## How does the direct RPA correlation energy converge with the cutoff?

I am computing the direct random-phase approximation (RPA) correlation energy of the fully spin-polarised electron gas at $r_s=$ 4, keeping all orbitals and the momentum transfers $q<k_c$. How does the missing energy scale with cutoff and density? Do MP2 and crystals follow the same law?

## Answer

At large cutoff the missing energy per electron is $-4n/(3k_c^3)$.

**Dimensional analysis**

Use Hartree atomic units and zero temperature, with density $n=3/(4\pi r_s^3)=k_F^3/(6\pi^2)$ and $\omega_p^2=4\pi n$. There are two dimensionless parameters:

$$x=\frac{k_c}{k_F},\qquad \lambda=\frac{\omega_p^2}{k_F^4}=\frac{2}{3\pi k_F}\propto r_s .$$

Write $q=yk_F$ and the imaginary frequency as $i\omega=iuk_F^2$. With $v=4\pi/q^2$ and the Lindhard response $\chi_0$, the retained energy per electron is

$$E(x)=3k_F^2\int_0^x y^2f\,dy,\qquad f=\int_0^\infty\frac{du}{2\pi}\,[\ln(1+P)-P],$$

$$P=-v\chi_0=\frac{2\lambda}{y^2}\left\langle\frac{\Delta}{u^2+\Delta^2}\right\rangle,\qquad \Delta=\frac{y^2}{2}+yz .$$

Brackets average over the Fermi sphere: $-1\le z\le1$ with weight $\frac34(1-z^2)$. The largest transition energy, $y+y^2/2$, reaches the scaled plasma frequency $\sqrt\lambda$ at the crossover

$$x_*=\sqrt{1+2\sqrt\lambda}-1,$$

which approaches $\sqrt\lambda$ at high density and $(4\lambda)^{1/4}$ at low density.

**Large cutoff: $x\gg\max(1,x_*)$**

Dropping the Fermi motion, $\Delta\to\epsilon=y^2/2$, gives $P=\lambda/(u^2+\epsilon^2)$ and

$$f=\frac12\left[\sqrt{\epsilon^2+\lambda}-\epsilon-\frac{\lambda}{2\epsilon}\right]=-\frac{\lambda^2}{2y^6}+\frac{\lambda^3}{y^{10}}-\dots$$

For $y>2$ every $\Delta$ is positive, and restoring the Fermi motion turns the second-order term into

$$-\frac{\lambda^2}{2y^4}\left\langle\frac1{\Delta+\Delta'}\right\rangle=-\frac{\lambda^2}{2y^6}\left[1+\frac{2}{5y^2}+\frac{72}{175y^4}+\dots\right],$$

averaged over two independent electrons. Integration gives the missing energy $\delta=E(\infty)-E(x)$ at fixed $\lambda$:

$$\boxed{\delta=-\frac{4n}{3k_c^3}\left[1+\frac{6}{25x^2}+\left(\frac{216}{1225}-\frac{6\lambda}{7}\right)\frac1{x^4}+O(x^{-6})\right]}$$

The prefactor equals $-2/(9\pi^2x^3)$, independent of density at fixed $x$. Third-order rings, the $\lambda$ term, enter at $k_c^{-7}$. That term is smaller than the $x^{-2}$ correction for $x>5\sqrt{\lambda/7}$.

**Small cutoff or low density: $x\ll x_*$**

Transition energies now lie far below $\sqrt\lambda$, so $P\simeq\lambda/u^2$ in the logarithm, which contributes $\sqrt\lambda/2$ to $f$. The linear term contributes $-\lambda S/(2y^2)$, where $S=\langle\operatorname{sgn}\Delta\rangle$ equals $3y/4-y^3/16$ for $y<2$ and 1 beyond. Hence

$$\frac{E}{k_F^2}\simeq-\frac{3\lambda}{2}\int_0^xS\,dy+\frac{\sqrt\lambda}{2}x^3 .$$

The leading term crosses over from $-9\lambda x^2/16$ for $x\ll1$ to $-\frac32\lambda(x-\frac34)$ for $x>2$.

**High density: $x_*\ll x\ll1$**

With $s=u/y$ and $R=1-s\arctan(1/s)$, expansion in $y$ gives

$$P\simeq\frac{3\lambda}{y^2}\left[R-\frac{y^2}{12(1+s^2)^2}\right].$$

Keeping $-P^2/2+P^3/3$ in $f$,

$$\frac{dE}{d\ln x}\simeq-\frac3{\pi^3}\left[I_2-\frac{\pi x^2}{48}-\frac{2\lambda I_3}{x^2}\right],\qquad I_m=\int_0^\infty R^m\,ds,$$

with $I_2=\pi(1-\ln2)/3$ and $I_3=$ 0.209. In this window $E$ is logarithmic in the cutoff.

**Numbers at $r_s=$ 4**

Here $k_F=$ 0.604 bohr⁻¹, $\lambda=$ 0.351 and $x_*=$ 0.478. The $x^{-2}$ correction outweighs the third-order ring term above $x=$ 1.12. Quadrature with the full $P$ gives $E(\infty)=$ −915 meV and these values of $\delta$, in meV per electron:

| $x$ | Leading term | Boxed series | Quadrature |
|---|---|---|---|
| 2 | −76.59 | −80.58 | −80.66 |
| 3 | −22.69 | −23.26 | −23.26 |
| 5 | −4.901 | −4.948 | −4.948 |

The leading term falls to 1 meV in magnitude at $k_c^2/2=$ 359 eV.

The boxed series and the quadrature are compared in the figure, each divided by the leading term $-4n/(3k_c^3)$, as functions of the cutoff at $r_s=$ 4. The missing energy exceeds the leading term in magnitude by 5.3% at $x=$ 2 and by only 0.9% at $x=$ 5. The $x^{-2}$ correction alone slightly overshoots this excess, and the $x^{-4}$ term, which contains the third-order rings, removes most of the difference.

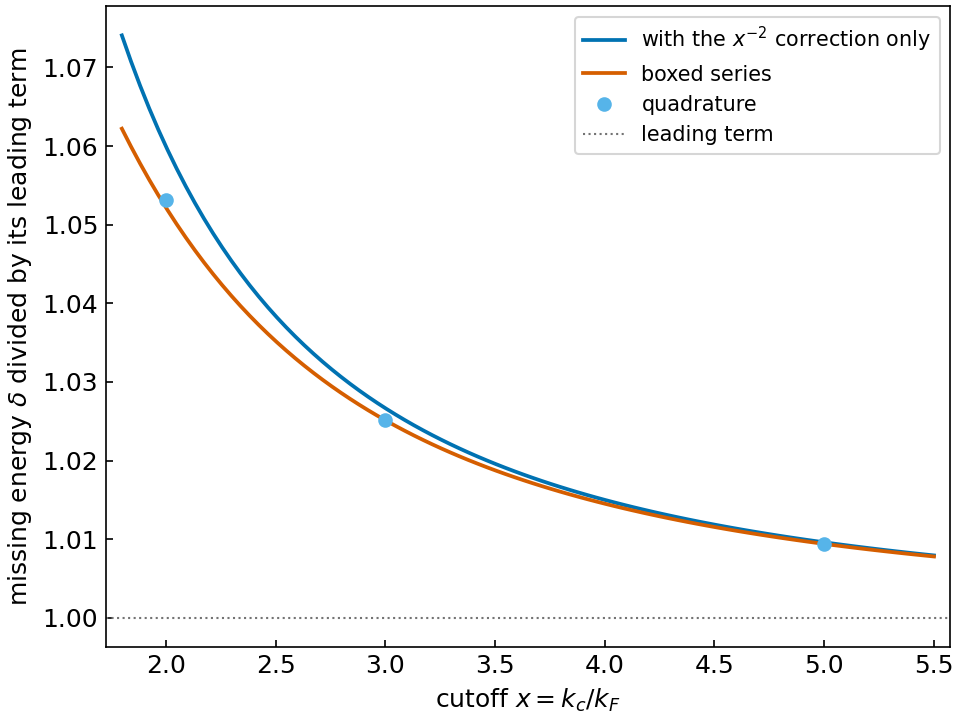

**MP2 and crystals**

The limit $v\chi_0\to-\omega_p^2/(\omega^2+q^4/4)$ depends on the total density, so the leading term holds at any spin polarisation $\zeta$. Second-order Møller–Plesset theory (MP2) adds exchange, whose two momentum transfers coincide to leading order at large $q$. Exchange therefore cancels the same-spin pairs, a fraction $(1+\zeta^2)/2$, leaving

$$\delta_{\rm MP2}\simeq-\frac{2n(1-\zeta^2)}{3k_c^3}.$$

The RPA tail is twice this for the unpolarised gas. In your gas the $k_c^{-3}$ term of MP2 vanishes.

For a crystal whose potential and occupied orbitals vary slowly over $1/k_c$, the element of $v\chi_0$ between $\mathbf q$ and $\mathbf q+\mathbf G$ tends to $-4\pi n_{\mathbf G}/(\omega^2+q^4/4)$, with $n_{\mathbf G}$ the Fourier coefficients of the density. The trace of its square replaces $n^2$ by $\sum_{\mathbf G}|n_{\mathbf G}|^2$ in the energy per volume, and Parseval's theorem gives

$$\delta_{\rm cell}\simeq-\frac{4}{3k_c^3}\int_{\rm cell}n(\mathbf r)^2\,d^3r .$$